# Magnetic balance and the diamagnetic term

## 1. Premises

SI units. The electron has mass $m$ and charge $-e$, with $e>0$. Energies are counted from $mc^2$. The potential energy $V$ and the vector potential $\mathbf A$ are real and static, and $\boldsymbol\pi=\mathbf p+e\mathbf A$. In the standard representation the Dirac Hamiltonian is $H_0+W$, with

$$H_0=c\,\boldsymbol\alpha\cdot\mathbf p+(\beta-1)mc^2+V,\qquad W=ec\,\boldsymbol\alpha\cdot\mathbf A .$$

With the Pauli matrices $\boldsymbol\sigma$, the large and small two-spinors obey

$$\begin{aligned}(V-E)\,\psi^L+c\,\boldsymbol\sigma\cdot\boldsymbol\pi\,\psi^S&=0,\\ c\,\boldsymbol\sigma\cdot\boldsymbol\pi\,\psi^L+(V-2mc^2-E)\,\psi^S&=0 .\end{aligned}\tag{1}$$

- **P1, finite basis.** $\psi^L$ lies in a field-independent space $\mathcal L$ and $\psi^S$ in a space $\mathcal S$. Both have finite dimension, with orthogonal projectors $P_L$ and $P_S$. The first row of (1) is projected on $\mathcal L$, the second on $\mathcal S$. For $f\in\mathcal L$, the functions $\mathbf pf$ and $\mathbf Af$ are square integrable. In the coupling blocks $\mathbf p$ acts on $f$. The matrix elements of $V$ are finite in both spaces.
- **P2, order of limits.** Energies are expanded in $\mathbf A$ first. Then $c\to\infty$ at fixed $V$, $\mathbf A$, $\mathcal L$ and $\mathcal S$. Any enlargement of the basis comes last.
- **P3, reference state.** The reference level has positive total energy and is degenerate at most as a Kramers pair. Its distance from the other levels stays bounded away from zero as $c\to\infty$. The pair is chosen to diagonalise $W$. One member is $|0\rangle$; its partner is left out of sums over states.

The product rule $(\boldsymbol\sigma\cdot\mathbf a)(\boldsymbol\sigma\cdot\mathbf b)=\mathbf a\cdot\mathbf b+i\boldsymbol\sigma\cdot(\mathbf a\times\mathbf b)$ gives $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$ and $(\boldsymbol\sigma\cdot\mathbf A)^2=A^2$. Together with $\mathbf p\times\mathbf A+\mathbf A\times\mathbf p=-i\hbar\nabla\times\mathbf A$ it gives

$$\frac{(\boldsymbol\sigma\cdot\boldsymbol\pi)^2}{2m}=\frac{p^2}{2m}+h_1+\frac{e^2A^2}{2m},\tag{2}$$

$$h_1=\frac{e}{2m}\{\boldsymbol\sigma\cdot\mathbf p,\boldsymbol\sigma\cdot\mathbf A\}=\frac{e}{2m}\left[\mathbf p\cdot\mathbf A+\mathbf A\cdot\mathbf p+\hbar\,\boldsymbol\sigma\cdot(\nabla\times\mathbf A)\right].$$

## 2. Coupling of the components

Solve the unprojected second row of (1). At a point where $V$ is finite, and for bounded $E$,

$$\psi^S=\frac{c\,\boldsymbol\sigma\cdot\boldsymbol\pi\,\psi^L}{2mc^2+E-V}=\frac{\boldsymbol\sigma\cdot(\mathbf p+e\mathbf A)}{2mc}\,\psi^L+O(c^{-3}).\tag{3}$$

Two conditions on the basis are modelled on (3).

- **Kinetic balance:** $\mathcal S$ is field-independent and contains $\boldsymbol\sigma\cdot\mathbf p\,\mathcal L$. It is called *restricted* if $\mathcal S=\boldsymbol\sigma\cdot\mathbf p\,\mathcal L$.
- **Magnetic balance:** $\mathcal S=\boldsymbol\sigma\cdot(\mathbf p+e\mathbf A)\,\mathcal L$.

Inserting (3) in the first row of (1) gives, in the limit, the Pauli Hamiltonian $V+(\boldsymbol\sigma\cdot\boldsymbol\pi)^2/2m$. Project it on $\mathcal L$. Let $\varphi_n$ and $\varepsilon_n$ be the orthonormal eigenvectors and the eigenvalues of $P_L(p^2/2m+V)P_L$ in $\mathcal L$. By (2), the second-order Pauli energy is the sum of a paramagnetic and a diamagnetic term:

$$E^{\rm para}=\sum_{n\ne0}\frac{|\langle\varphi_n|h_1|\varphi_0\rangle|^2}{\varepsilon_0-\varepsilon_n},\qquad E^{\rm dia}=\frac{e^2}{2m}\langle\varphi_0|A^2|\varphi_0\rangle .\tag{4}$$

This is the reference for the Dirac calculation with the same $\mathcal L$. The Dirac perturbation $W$ is linear in $\mathbf A$. In a field-independent basis, both terms of (4) must therefore come from the sum over states.

## 3. The two branches of the field-free spectrum

Assume kinetic balance and set $\mathbf A=0$. Write $K=P_S\,\boldsymbol\sigma\cdot\mathbf p\,P_L$, $V_L=P_LVP_L$ and $V_S=P_SVP_S$. The projected equations are

$$(V_L-E)\psi^L+cK^\dagger\psi^S=0,\qquad cK\psi^L+(V_S-2mc^2-E)\psi^S=0 .\tag{5}$$

All operators here are finite matrices, independent of $c$. The Hamiltonian matrix divided by $c^2$ tends to $0$ on $\mathcal L$ and to $-2m$ on $\mathcal S$. Eigenvalues depend continuously on the matrix, so the spectrum splits into two branches. Eigenvectors are normalised to 1.

**Positive-energy branch** (index $n$). There are $\dim\mathcal L$ states with $E/c^2\to0$. The second equation of (5) gives $\psi^S=O(c^{-1})$. The first then gives $E=O(1)$. Hence

$$\psi_n^S=\frac{K\psi_n^L}{2mc}+O(c^{-3}),\qquad\left(V_L+\frac{K^\dagger K}{2m}\right)\psi_n^L=E_n\psi_n^L+O(c^{-2}).\tag{6}$$

Kinetic balance means $Kf=\boldsymbol\sigma\cdot\mathbf p\,f$ for $f\in\mathcal L$, so $K^\dagger K=P_Lp^2P_L$. Thus $E_n\to\varepsilon_n$ and, with a suitable choice of the $\varphi_n$ within degenerate levels, $\psi_n^L\to\varphi_n$.

**Negative-energy branch** (index $\nu$). There are $\dim\mathcal S$ states with $E/c^2\to-2m$. The first equation of (5) fixes the order of $\psi^L$, and the second that of $E+2mc^2$:

$$\psi_\nu^L=O(c^{-1}),\qquad E_\nu=-2mc^2+O(1).\tag{7}$$

The four-spinors are orthonormal, so $\langle\psi_\nu^S|\psi_{\nu'}^S\rangle=\delta_{\nu\nu'}+O(c^{-2})$. The $\psi^S_\nu$ are $\dim\mathcal S$ in number. In the limit they resolve the projector on $\mathcal S$:

$$\sum_\nu|\psi_\nu^S\rangle\langle\psi_\nu^S|\;\to\;P_S .\tag{8}$$

## 4. Second order in the field

By P3, Rayleigh–Schrödinger theory applies:

$$E^{(2)}=\sum_{k\ne0}\frac{|\langle k|W|0\rangle|^2}{E_0-E_k},$$

with $k$ running over both branches. The matrix $\boldsymbol\alpha$ couples large to small components, so

$$\langle k|W|0\rangle=ec\left[\langle\psi_k^L|\boldsymbol\sigma\cdot\mathbf A|\psi_0^S\rangle+\langle\psi_k^S|\boldsymbol\sigma\cdot\mathbf A|\psi_0^L\rangle\right].\tag{9}$$

**Positive-energy states.** By (6), each term in the bracket is $O(c^{-1})$, which cancels the prefactor $c$:

$$\langle n|W|0\rangle\to\frac{e}{2m}\langle\varphi_n|(\boldsymbol\sigma\cdot\mathbf A)(\boldsymbol\sigma\cdot\mathbf p)+(\boldsymbol\sigma\cdot\mathbf p)(\boldsymbol\sigma\cdot\mathbf A)|\varphi_0\rangle=\langle\varphi_n|h_1|\varphi_0\rangle .$$

The denominators tend to $\varepsilon_0-\varepsilon_n$. This part of the sum tends to $E^{\rm para}$ and contains no diamagnetic term.

**Negative-energy states.** By (6) and (7), the first term in the bracket of (9) is $O(c^{-2})$ and the second is $O(1)$:

$$\langle\nu|W|0\rangle=ec\,\langle\psi_\nu^S|\boldsymbol\sigma\cdot\mathbf A|\psi_0^L\rangle+O(c^{-1}),\qquad E_0-E_\nu=2mc^2+O(1).$$

The factor $c^2$ in the squared element cancels that in the denominator:

$$\sum_\nu\frac{|\langle\nu|W|0\rangle|^2}{E_0-E_\nu}=\frac{e^2}{2m}\sum_\nu\langle\psi_0^L|\boldsymbol\sigma\cdot\mathbf A|\psi_\nu^S\rangle\langle\psi_\nu^S|\boldsymbol\sigma\cdot\mathbf A|\psi_0^L\rangle+O(c^{-2}).$$

By (8), the limit is

$$\boxed{E^{\rm neg}=\frac{e^2}{2m}\langle\varphi_0|\boldsymbol\sigma\cdot\mathbf A\;P_S\;\boldsymbol\sigma\cdot\mathbf A|\varphi_0\rangle}\tag{10}$$

## 5. Closure and the deficit

Enlarge $\mathcal S$ at fixed $\mathcal L$ so that $P_S\eta\to\eta$ for every square-integrable spinor $\eta$. The function $\varphi_0$ does not change. With $(\boldsymbol\sigma\cdot\mathbf A)^2=A^2$, equation (10) becomes

$$E^{\rm neg}\to\frac{e^2}{2m}\langle\varphi_0|A^2|\varphi_0\rangle=E^{\rm dia}.$$

The diamagnetic term is the negative-energy sum, evaluated by closure.

For finite $\mathcal S$, put $Q=1-P_S$. Since $Q=Q^\dagger=Q^2$, subtracting (10) from $E^{\rm dia}$ leaves a squared norm:

$$\boxed{E^{\rm dia}-E^{\rm neg}=\frac{e^2}{2m}\,\big\|Q\,\boldsymbol\sigma\cdot\mathbf A\,\varphi_0\big\|^2\ge0}\tag{11}$$

Consequences:

- $0\le E^{\rm neg}\le E^{\rm dia}$, and enlarging $\mathcal S$ cannot lower $E^{\rm neg}$.
- The deficit vanishes if and only if $\boldsymbol\sigma\cdot\mathbf A\,\varphi_0\in\mathcal S$. Under restricted kinetic balance this requires an $f\in\mathcal L$ with $\boldsymbol\sigma\cdot\mathbf p\,f=\boldsymbol\sigma\cdot\mathbf A\,\varphi_0$.
- The deficit does not contain $c$. When it is nonzero, the Dirac calculation misses the Pauli energy (4) in the nonrelativistic limit, although its field-free energies and its paramagnetic term have the correct limits.

## 6. Magnetic balance

Let $f_\mu$ be a basis of $\mathcal L$. Build (3) into the expansion:

$$\psi^L=\sum_\mu a_\mu f_\mu,\qquad\psi^S=\frac1{2mc}\sum_\mu b_\mu\,\boldsymbol\sigma\cdot\boldsymbol\pi f_\mu .$$

Define the matrices

$$\mathsf N_{\mu\mu'}=\langle f_\mu|f_{\mu'}\rangle,\qquad\mathsf V_{\mu\mu'}=\langle f_\mu|V|f_{\mu'}\rangle,$$

$$\mathsf T_{\mu\mu'}=\frac{\langle\boldsymbol\sigma\cdot\boldsymbol\pi f_\mu|\boldsymbol\sigma\cdot\boldsymbol\pi f_{\mu'}\rangle}{2m},\qquad\mathsf U_{\mu\mu'}=\frac{\langle\boldsymbol\sigma\cdot\boldsymbol\pi f_\mu|V|\boldsymbol\sigma\cdot\boldsymbol\pi f_{\mu'}\rangle}{4m^2c^2}.$$

Project (1). The coupling block is $\mathsf T$. The overlap of the small functions is $\mathsf T/2mc^2$, so the term $-2mc^2$ contributes $-\mathsf T$:

$$\begin{pmatrix}\mathsf V&\mathsf T\\ \mathsf T&\mathsf U-\mathsf T\end{pmatrix}\begin{pmatrix}a\\ b\end{pmatrix}=E\begin{pmatrix}\mathsf N&0\\ 0&\mathsf T/2mc^2\end{pmatrix}\begin{pmatrix}a\\ b\end{pmatrix}.\tag{12}$$

At $\mathbf A=0$, $\mathsf T$ is positive definite, because $\|\mathbf pf\|>0$ for square-integrable $f\neq0$. By continuity it stays invertible in weak fields. For bounded $E$ the second row gives

$$a-b=\mathsf T^{-1}\left(\frac{E\,\mathsf T}{2mc^2}-\mathsf U\right)b=O(c^{-2}).$$

In the limit $b=a$, and the first row becomes, by (2),

$$\boxed{(\mathsf V+\mathsf T)\,a=E\,\mathsf N\,a,\qquad\mathsf T_{\mu\mu'}=\Big\langle f_\mu\Big|\frac{p^2}{2m}+h_1+\frac{e^2A^2}{2m}\Big|f_{\mu'}\Big\rangle}\tag{13}$$

This is the Pauli problem in $\mathcal L$. No projector stands between the two factors $\boldsymbol\sigma\cdot\mathbf A$. The second-order energy is $E^{\rm para}+E^{\rm dia}$, with the full diamagnetic term, for every $\mathcal L$ that meets the premises.

**Where the term now arises.** Expand the matrices of (12) in $\mathbf A$ and mark the order by a subscript. For a normalised negative-energy state, $b_\nu=O(c)$ and $a_\nu=O(c^{-1})$. Its first-order coupling to the reference state $(a_0,b_0)$, including the change of the overlap matrix, is

$$a_\nu^\dagger\mathsf T_1b_0+b_\nu^\dagger\left[\mathsf T_1(a_0-b_0)+\left(\mathsf U_1-\frac{E_0\mathsf T_1}{2mc^2}\right)b_0\right]=O(c^{-1}),$$

because the square bracket is $O(c^{-2})$. Squaring and dividing by $2mc^2$ makes the negative-energy sum $O(c^{-4})$. The diamagnetic term comes instead from the expectation value of the second-order matrix:

$$a_0^\dagger\mathsf T_2b_0+b_0^\dagger\mathsf T_2a_0-b_0^\dagger\mathsf T_2b_0\;\to\;a_0^\dagger\mathsf T_2a_0=E^{\rm dia}.$$

## 7. Nuclear shielding

Put the nucleus and the gauge origin at $\mathbf r=0$. Let the uniform field $B$ and the nuclear moment $M$ point along $z$. Then $\mathbf A=\mathbf A_B+\mathbf A_M$, with

$$\mathbf A_B=\frac B2\,\hat{\mathbf z}\times\mathbf r,\qquad\mathbf A_M=\frac{\mu_0M}{4\pi}\,\frac{\hat{\mathbf z}\times\mathbf r}{\max(r,r_N)^3}.$$

The radius $r_N$ keeps $\mathbf A_M\varphi_0$ square integrable, as P1 requires. It is sent to zero at the end, in the terms proportional to $BM$. By P2, $\mathbf A_M$ is held fixed as $c\to\infty$.

Take $V$ and the basis symmetric about $z$. Then $|0\rangle$ has definite $j_z$ and is the same state for all $B$ and $M$. Define the shielding by $\sigma_{zz}=\partial^2E/\partial B\,\partial M$ at $B=M=0$, so that the nuclear Zeeman energy becomes $-MB(1-\sigma_{zz})$.

The $BM$ term of $E^{\rm dia}$ is $(e^2/m)\langle\mathbf A_B\cdot\mathbf A_M\rangle$. With $\theta$ the polar angle,

$$\sigma^{\rm dia}=\frac{\mu_0e^2}{8\pi m}\Big\langle\varphi_0\Big|\frac{\sin^2\theta}{r}\Big|\varphi_0\Big\rangle .\tag{14}$$

Let $\sigma^{\rm neg}$ be the coefficient of $BM$ in (10). The $BM$ term of (11) is

$$(\sigma^{\rm dia}-\sigma^{\rm neg})\,BM=\frac{e^2}{m}\,{\rm Re}\,\langle Q\,\boldsymbol\sigma\cdot\mathbf A_B\varphi_0|Q\,\boldsymbol\sigma\cdot\mathbf A_M\varphi_0\rangle .\tag{15}$$

This is a scalar product of two different vectors. The inequality (11) bounds the $B^2$ term but does not fix the sign of the shielding error.

Balance in the external field suffices for the shielding. For any $\mathcal S$, the elimination leading to (6), with $\boldsymbol\pi$ in place of $\mathbf p$, gives the operator $V+\boldsymbol\sigma\cdot\boldsymbol\pi\,P_S\,\boldsymbol\sigma\cdot\boldsymbol\pi/2m$ on $\mathcal L$. Choose $\mathcal S=\boldsymbol\sigma\cdot(\mathbf p+e\mathbf A_B)\mathcal L$. Then $Q\,\boldsymbol\sigma\cdot\boldsymbol\pi f=eQ\,\boldsymbol\sigma\cdot\mathbf A_Mf$ for $f\in\mathcal L$. The operator differs from the Pauli operator by $-e^2\boldsymbol\sigma\cdot\mathbf A_M\,Q\,\boldsymbol\sigma\cdot\mathbf A_M/2m$, which is quadratic in $M$ and leaves the $BM$ term unchanged.

## 8. Illustration: the iodine K shell in HI

**Assumed model.** The K shell is represented by two independent electrons in the field of a point nucleus of charge number $Z$ = 53. The proton and the other electrons are omitted, and $z$ is the bond axis. All results are those of this model in the limit P2.

With the Bohr radius $a_{\rm B}$, $x=Zr/a_{\rm B}$ and $\mathbf n=\mathbf r/r$, the reference function is $\varphi_0\propto e^{-x}\!\uparrow$. Its Kramers partner has the same second-order energy, by time reversal.

For the uniform field, $h_1=(eB/2m)(l_z+2s_z)$, with orbital and spin angular momenta $l_z$ and $s_z$. The function $\varphi_0$ is an eigenfunction of this operator. Its off-diagonal elements in (4) vanish, so $E^{\rm para}$ has no $B^2$ or $BM$ term.

Insert $\langle\sin^2\theta\rangle=2/3$ and $\langle1/r\rangle=Z/a_{\rm B}$ in (14). Use $\mu_0e^2/4\pi m=\alpha_{\rm f}^2a_{\rm B}$, where $\alpha_{\rm f}$ is the fine-structure constant. The two electrons give

$$\sigma_K=2\sigma^{\rm dia}=\tfrac23\,Z\alpha_{\rm f}^2 ,$$

which is 1881.5 ppm.

**Angular channels.** Both vector potentials are radial functions times $\hat{\mathbf z}\times\mathbf n$. So $\boldsymbol\sigma\cdot\mathbf A\,\varphi_0$ has the angular factor

$$\omega=(\sigma_yn_x-\sigma_xn_y)\!\uparrow\;=i(n_x+in_y)\!\downarrow .$$

It has $l=1$ and $j_z=\hbar/2$, and its squared norm, averaged over the sphere, is $2/3$. The normalised $p_{1/2}$ spinor with this $j_z$ is $\boldsymbol\sigma\cdot\mathbf n\!\uparrow\;=n_z\!\uparrow+\,(n_x+in_y)\!\downarrow$. Its overlap with $\omega$ is $2i/3$. The $p_{1/2}$ weight of $\omega$ is therefore $(4/9)/(2/3)=2/3$. The remaining $1/3$ is $p_{3/2}$.

**Basis.** For spherical spinors with $\boldsymbol\sigma\cdot\mathbf n\,\Omega_\kappa=-\Omega_{-\kappa}$,

$$\boldsymbol\sigma\cdot\mathbf p\;g(r)\,\Omega_\kappa=i\hbar\left(g'+\frac{1+\kappa}{r}\,g\right)\Omega_{-\kappa}.$$

Large $s_{1/2}$ functions ($\kappa=-1$) generate small $p_{1/2}$ functions. Small $p_{3/2}$ functions require large $d_{3/2}$ functions ($\kappa=2$). Take $n_s$ radial functions of the first kind and $n_d$ of the second, each with all $j_z$, and count $k$ from 0. Restricted kinetic balance gives the small radial functions $y_k$:

$$s_{1/2}:\quad x^ke^{-x}\;\mapsto\;y_k=(kx^{k-1}-x^k)\,e^{-x},$$

$$d_{3/2}:\quad x^{k+2}e^{-x}\;\mapsto\;y_k=\left[(k+5)x^{k+1}-x^{k+2}\right]e^{-x}.$$

Each such $\mathcal L$ contains $\varphi_0$, so the Pauli value $\sigma_K$ is the same for all of them.

**Radial projection.** Write $(f,g)=\int_0^\infty fg\,x^2dx$. Every integral follows from $\int_0^\infty x^ke^{-2x}dx=k!/2^{k+1}$. The radial factors of $\boldsymbol\sigma\cdot\mathbf A_B\varphi_0$ and $\boldsymbol\sigma\cdot\mathbf A_M\varphi_0$ are $\tau_B=xe^{-x}$ and $\tau_M=x^{-2}e^{-x}$, with $(\tau_B,\tau_B)=3/4$ and $(\tau_B,\tau_M)=1/4$.

In one channel let $G_{kl}=(y_k,y_l)$ and $(t_X)_k=(y_k,\tau_X)$, where $X$ is $B$ or $M$. The radial projector is $\sum_{kl}|y_k)(G^{-1})_{kl}(y_l|$. The fraction of the diamagnetic term that (10) recovers is $\rho_{BX}$ in one channel and $R_{BX}$ in total:

$$\rho_{BX}=\frac{t_B^{\mathsf T}G^{-1}t_X}{(\tau_B,\tau_X)},\qquad R_{BX}=\tfrac23\,\rho_{BX}^{(1/2)}+\tfrac13\,\rho_{BX}^{(3/2)} .\tag{16}$$

An empty channel has $\rho=0$. The ratio $R_{BB}$ refers to the $B^2$ term, and the shielding of the shell is $R_{BM}\,\sigma_K$.

- $n_s=1$: $G=1/4$, $t_B=-3/8$, $t_M=-1/2$. Hence $\rho_{BB}^{(1/2)}=3/4$ and $\rho_{BM}^{(1/2)}=3$.
- $n_s\ge2$: $\tau_B=-y_0-y_1$ lies in the span. Hence $\rho_{BB}^{(1/2)}=\rho_{BM}^{(1/2)}=1$.
- $n_d=1$: $G=45/8$, $t_B=15/8$, $t_M=1$. Hence $\rho_{BB}^{(3/2)}=5/6$ and $\rho_{BM}^{(3/2)}=4/3$.

The rows with $n_d=2$ and $3$ follow from (16) by matrix inversion. The last row follows from (13).

| Balance | $n_s$ | $n_d$ | $R_{BB}$ | $R_{BM}$ | Shielding (ppm) |
|---|---|---|---|---|---|
| restricted kinetic | 1 | 0 | 0.500 | 2.000 | 3763.1 |
| restricted kinetic | 2 | 0 | 0.667 | 0.667 | 1254.4 |
| restricted kinetic | 2 | 1 | 0.944 | 1.111 | 2090.6 |
| restricted kinetic | 2 | 2 | 0.984 | 0.937 | 1762.1 |
| restricted kinetic | 2 | 3 | 0.994 | 1.036 | 1948.7 |
| magnetic | 1 | 0 | 1 | 1 | 1881.5 |

Under kinetic balance $R_{BB}$ rises from row to row and stays below 1, in accord with (11). The shielding falls on either side of $\sigma_K$, as (15) allows.

The plot below shows the shielding integrand $x^2\tau_M\tilde\tau_B/(\tau_B,\tau_M)$ in the $p_{3/2}$ channel, where $\tilde\tau_B=\sum_k y_k\,(G^{-1}t_B)_k$ is the projection of $\tau_B$ under restricted kinetic balance. The area under each curve, taken over all $x$, is $\rho_{BM}^{(3/2)}$: it is 1.333, 0.810 and 1.107 for $n_d=1$, 2 and 3, against 1 for the unprojected $\tau_B$. Near the nucleus, where $\tau_M$ weights it most, the projection alternately overshoots and undershoots $\tau_B$, and the sign of the shielding error alternates with it.

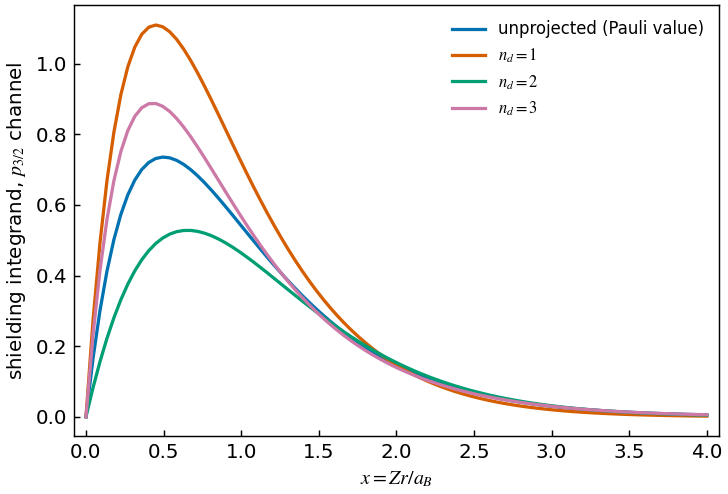

With $s$ functions alone and $n_s\ge2$, the shielding stays at 1254.4 ppm however many are added. The missing third, 627.2 ppm, belongs to the empty $p_{3/2}$ channel. Magnetic balance supplies that channel through $e\,\boldsymbol\sigma\cdot\mathbf A\,\varphi_0$ and gives the full 1881.5 ppm with a single radial function.